Dear colleague,

Three absorption lines and their strengths in one polarisation determine four parameters of a strained semiconductor film. The route runs from the Dirac equation through quaternions to a real 3×3 matrix.

**The data**

The film is a model system: an orthorhombic crystal with point group $D_{2h}$, observed at zero crystal momentum. Light polarised along $z$ lifts an electron from three valence doublets to an empty, even, $s$-like state $S$. The values are made for this exercise and rounded as readings would be.

| doublet $k$ | $\hbar\omega_k$ (meV) | strength $s_k$ (arb. units) |
|---|---|---|
| 1 | 1423.8 | 9.5 |
| 2 | 1453.9 | 97.8 |
| 3 | 1552.3 | 100.0 |

Each energy has a standard uncertainty $u_E$ = 0.3 meV and each strength $u_s$ = 1.0, all independent. Here $s_k$ is the squared transition matrix element summed over degenerate partners, with frequency-dependent prefactors divided out.

**From Dirac to quaternions**

Let $e_k=-i\sigma_k$, so that $e_k^2=-1$ and $e_1e_2=e_3$ (cyclic). With $\alpha_k=\begin{pmatrix}0&\sigma_k\\ \sigma_k&0\end{pmatrix}$, define

$$\gamma^0=\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \gamma^k=-i\alpha_k=\begin{pmatrix}0&e_k\\e_k&0\end{pmatrix}.$$

They obey $\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu}$ with signature $(+---)$. Since $\gamma^1\gamma^2=e_3\mathbf 1$ (cyclic), real combinations of products contain every $e_k\mathbf 1$. Together with $\gamma^0$ and $e_1\gamma^1$ these generate all 2×2 quaternion matrices. That space has 16 real dimensions, as many as four generators allow, so the real algebra is $M_2(\mathbb H)$.

For $(-+++)$, put $\epsilon=i\sigma_2$. The real matrices $\epsilon\otimes\sigma_1,\ \sigma_1\otimes1,\ \sigma_3\otimes1,\ \epsilon\otimes\epsilon$ satisfy the relations and generate $M_4(\mathbb R)$. The real matrix needed below has another origin: the crystal symmetry.

For a real scalar potential $V$ the Dirac Hamiltonian is

$$H_D=\gamma^0mc^2+V+\hbar c\sum_k\gamma^k\partial_k .$$

Time reversal $T=-i\sigma_2K$, with $K$ complex conjugation, acts on both two-spinors. It commutes with each $e_k$, hence with $H_D$, and $T^2=-1$. In a basis $\{\phi_i,T\phi_i\}$ this gives

$$H=\begin{pmatrix}A&B\\-B^*&A^*\end{pmatrix},\qquad A^\dagger=A,\quad B^T=-B,$$

which represents the half-size quaternion Hermitian matrix $A+Bj$. In these units $e_1=-k$, $e_2=-j$, $e_3=-i$. If $\psi$ is an eigenvector of $H$, $T\psi$ is an orthogonal one at the same energy, so each level of $H$ is at least twofold.

**Why the matrix is real**

Project on three Kramers pairs that transform as odd orbitals $X,Y,Z$ times spin, and take $\chi=(Xe_1,\,Ye_2,\,Ze_3)$. A rotation by $\pi$ about axis $k$ multiplies the spin part by $e_k$ from the left and flips the two orbitals perpendicular to that axis. The net effect on every $\chi_i$ is right multiplication by $e_k$. A Hamiltonian that commutes with these rotations has elements that commute with all $e_k$, so they are real.

As the model, take orbital energies $\varepsilon_x,\varepsilon_y,\varepsilon_z$ and isotropic spin-orbit coupling $\lambda\,\mathbf L\cdot\boldsymbol\sigma$, with $\mathbf L$ in units of $\hbar$. The quaternion element between $X$ and $Y$ is $\lambda e_3$. In the basis $\chi$ it becomes $e_1^\dagger\lambda e_3e_2=-\lambda$, and likewise for the other pairs. With $a=\varepsilon_x-\varepsilon_z$ and $b=\varepsilon_y-\varepsilon_z$,

$$M=\varepsilon_z\mathbf 1+\begin{pmatrix}a&-\lambda&-\lambda\\-\lambda&b&-\lambda\\-\lambda&-\lambda&0\end{pmatrix}.$$

**Inverting the spectrum**

Measure energies from $S$, so $E_k=-\hbar\omega_k$. Take the transition operator to be spin-independent. The reflections of $D_{2h}$ then let $z$-polarised light couple $S$ to $Z$ but not to $X$ or $Y$. Hence $w_k=s_k/\Sigma$, with $\Sigma=\sum_ks_k$, is the squared $z$ component of the $k$th normalised eigenvector of $M$, and

$$\sum_kw_k(E_k-\varepsilon_z)^n=\left[(M-\varepsilon_z)^n\right]_{zz}.$$

For $n=1$ the right side vanishes, so $\varepsilon_z=\sum_kw_kE_k$. Let $\delta_k=E_k-\varepsilon_z$ and $\mu_n=\sum_kw_k\delta_k^n$. Then

$$\mu_2=2\lambda^2,\qquad \mu_3=\lambda^2(a+b-2\lambda).$$

The traces of $M-\varepsilon_z$ and of its square add

$$t=\sum_k\delta_k=a+b,\qquad r=\sum_k\delta_k^2=a^2+b^2+6\lambda^2 .$$

Therefore

$$|\lambda|=\sqrt{\mu_2/2},\qquad d=|a-b|=\sqrt{2r-6\mu_2-t^2}.$$

The third moment gives a second value, sign included: $\tilde\lambda=t/2-\mu_3/\mu_2$. Your data give $\tilde\lambda$ = 35.99 meV, so $\lambda$ is the positive root; the negative one would miss $\tilde\lambda$ by 72.0 meV.

Exchanging $a$ and $b$ changes neither the $E_k$ nor the $w_k$. These data therefore cannot tell which in-plane axis carries the higher orbital. I label it $x$, so that $a=(t+d)/2$ and $b=(t-d)/2$.

**How the errors carry through**

A change in $s_k$ also changes the normalisation $\Sigma$ and the mean $\varepsilon_z$. Differentiating with both included gives

| $Q$ | $\partial Q/\partial E_k$ | $\partial Q/\partial s_k$ |
|---|---|---|
| $\varepsilon_z$ | $w_k$ | $\delta_k/\Sigma$ |
| $\mu_2$ | $2w_k\delta_k$ | $(\delta_k^2-\mu_2)/\Sigma$ |
| $\mu_3$ | $3w_k(\delta_k^2-\mu_2)$ | $(\delta_k^3-\mu_3-3\mu_2\delta_k)/\Sigma$ |
| $t$ | $1-3w_k$ | $-3\delta_k/\Sigma$ |
| $r$ | $2\delta_k-2tw_k$ | $-2t\delta_k/\Sigma$ |

The chain rule supplies the rest:

$$\partial\lambda=\frac{\partial\mu_2}{4\lambda},\qquad \partial d=\frac{\partial r-3\,\partial\mu_2-t\,\partial t}{d},\qquad \partial a=\frac{\partial t+\partial d}{2},\qquad \partial b=\frac{\partial t-\partial d}{2}.$$

To first order, independent errors combine as

$$u_Q^2=\sum_k\left[\left(\frac{\partial Q}{\partial E_k}\right)^2u_E^2+\left(\frac{\partial Q}{\partial s_k}\right)^2u_s^2\right].$$

The derivatives must be added before squaring, because $t$, $r$ and $\mu_2$ share the same readings.

**The answer**

| parameter | value (meV) | standard uncertainty (meV) |
|---|---|---|
| $\lambda$ | 35.97 | 0.18 |
| $a=\varepsilon_x-\varepsilon_z$ | 50.0 | 1.1 |
| $b=\varepsilon_y-\varepsilon_z$ | 19.9 | 1.1 |
| $-\varepsilon_z$ (from $Z$ up to $S$) | 1500.0 | 0.5 |

Three energies and two independent strength ratios determine four parameters, so one check remains. The difference $\lambda-\tilde\lambda$ is -0.015 meV. Its propagated uncertainty, from $\partial\lambda-\partial t/2+\partial\mu_3/\mu_2-\mu_3\,\partial\mu_2/\mu_2^2$, is 0.45 meV, so the two values agree. Diagonalising $M$ with the inferred parameters returns lines at 1423.8, 1453.9 and 1552.3 meV, each within $u_E$ of your reading.

The plot below shows the three line energies obtained from $M$ as $\lambda$ varies, with $a$ = 50.0 meV, $b$ = 19.9 meV and $-\varepsilon_z$ = 1500.0 meV held fixed. Spin-orbit coupling raises line 3 and lowers the other two. Your readings, placed at the inferred $\lambda$ = 35.97 meV, lie on all three curves.

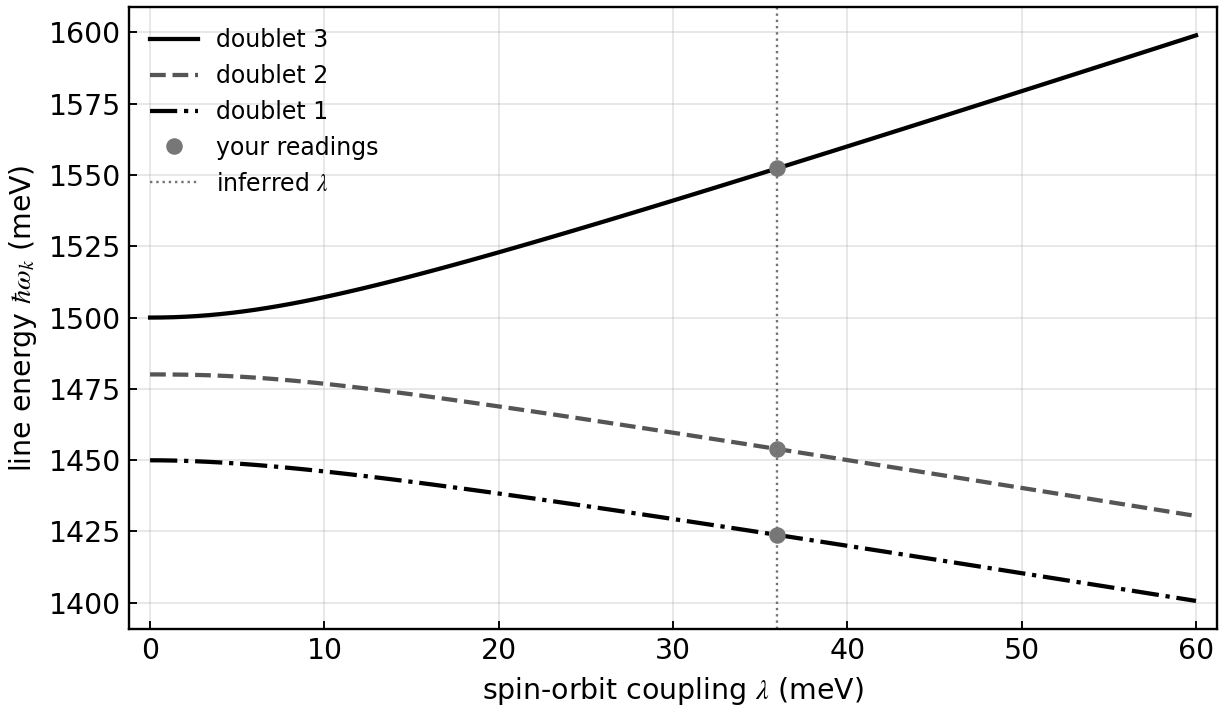

